**How far does the density matrix reach when the Fock matrix couples more than neighbours?**

In an insulating chain the density matrix decays as exp(−κx). The textbook result κa = ln(t₁/t₂), with a the cell length, assumes that the Fock matrix couples adjacent sites only. Here that assumption is dropped for a model of the π band of trans-polyacetylene, a semiconducting polymer.

**Where the assumption enters**

Take one orthonormal π orbital per carbon, two carbons A and B per cell, equal site energies and a filled lower band. With z = exp(ika), the A–B element of the Fock matrix is −h(z), where

h(z) = t₁ + t₂/z, with t₁ > t₂ > 0.

The bands are ±|h|. The projector on the filled band, per spin, has diagonal elements 1/2 and A–B element

P_AB = h/(2|h|) = ½ √[h(z)/h(1/z)].

The density-matrix element between A in cell 0 and B in cell n is the coefficient of zⁿ. For n > 0 its decay is set by the singularity nearest the unit circle on the outside, a zero of h(1/z). If h vanishes at z = −exp(−κa), this inverse square root gives

P(n) ∝ (−1)ⁿ n^(−1/2) exp(−κna).

The neighbour-only h vanishes at z₀ = −t₂/t₁, hence κa = ln(t₁/t₂). The assumption therefore enters through the position of this zero.

**The first correction**

With differential overlap neglected, Hartree-Fock exchange adds −P_ij γ_ij to the Fock element between orbitals i and j, where γ_ij > 0 is their Coulomb integral. Between different A sites P vanishes, so exchange adds no second-neighbour coupling. Between third neighbours P is negative, so exchange adds a coupling −t₃ with t₃ < 0. Keep this coupling, with one common value for both kinds of third neighbour, and drop all longer ones:

h(z) = t₁ + t₂/z + t₃(z + 1/z²).

Put z = z₀ + δ and keep first order in t₃:

−(t₂/z₀²)δ + t₃(z₀ + 1/z₀²) = 0, so δ = t₃(1 + z₀³)/t₂.

Since κa = −ln(−z), the shift is −δ/z₀:

**Δ(κa) = t₃(t₁³ − t₂³)/(t₁²t₂²).**

When t₁ and t₂ both approach t, the relative shift Δκ/κ tends to 3t₃/t. A negative t₃ lengthens the tail.

**Size in the polyacetylene model**

Assume t₁ = 2.85 eV, t₂ = 2.15 eV and t₃ = −0.10 eV.

| Quantity | Neighbours only | First order in t₃ | Zero of h solved numerically |
|---|---|---|---|
| κa | 0.282 | 0.247 | 0.251 |
| Change in κ | – | -12.5 % | -11.0 % |

The other two zeros of h lie farther from the unit circle, on a logarithmic scale, so the tabulated zero sets the decay.

Keeping only first order in t₃ when solving h(z) = 0 replaces the dependence of κa on t₃ by its tangent at t₃ = 0. The figure compares this tangent with the numerical zero and the neighbour-only value, with t₁ = 2.85 eV and t₂ = 2.15 eV held fixed. As t₃ becomes more negative, κa falls further below the neighbour-only value, and the first-order formula increasingly overstates the drop.

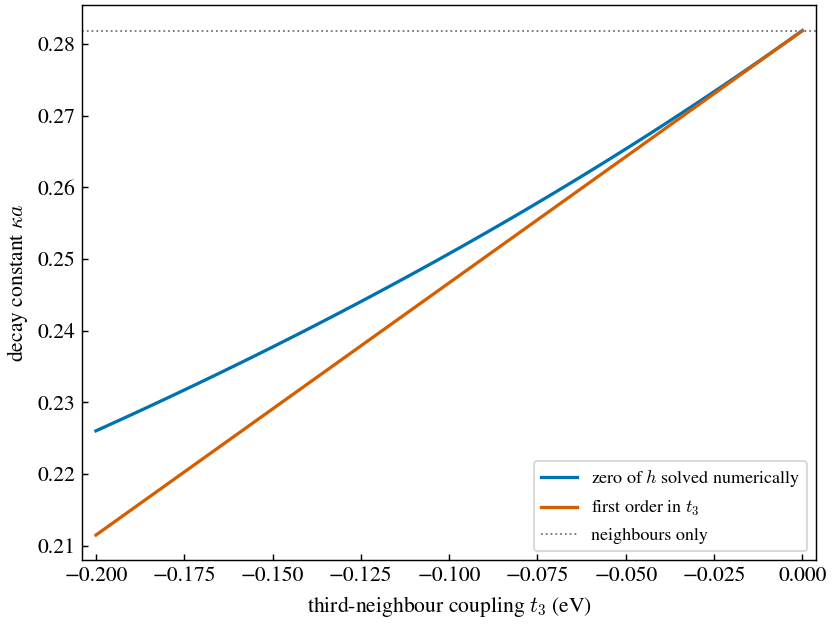

The gap does not reveal this change. At ka = π the two t₃ terms cancel, and for these parameters |h| has its minimum there. The gap stays at 2(t₁ − t₂) = 1.40 eV with or without t₃.

For a cutoff radius, ask when the factor exp(−κna) falls to 10⁻⁶. The neighbour-only formula gives n = 49.0 cells, and the numerical zero gives 55.1. In this model, a cutoff chosen from the neighbour-only κ is too short for that target.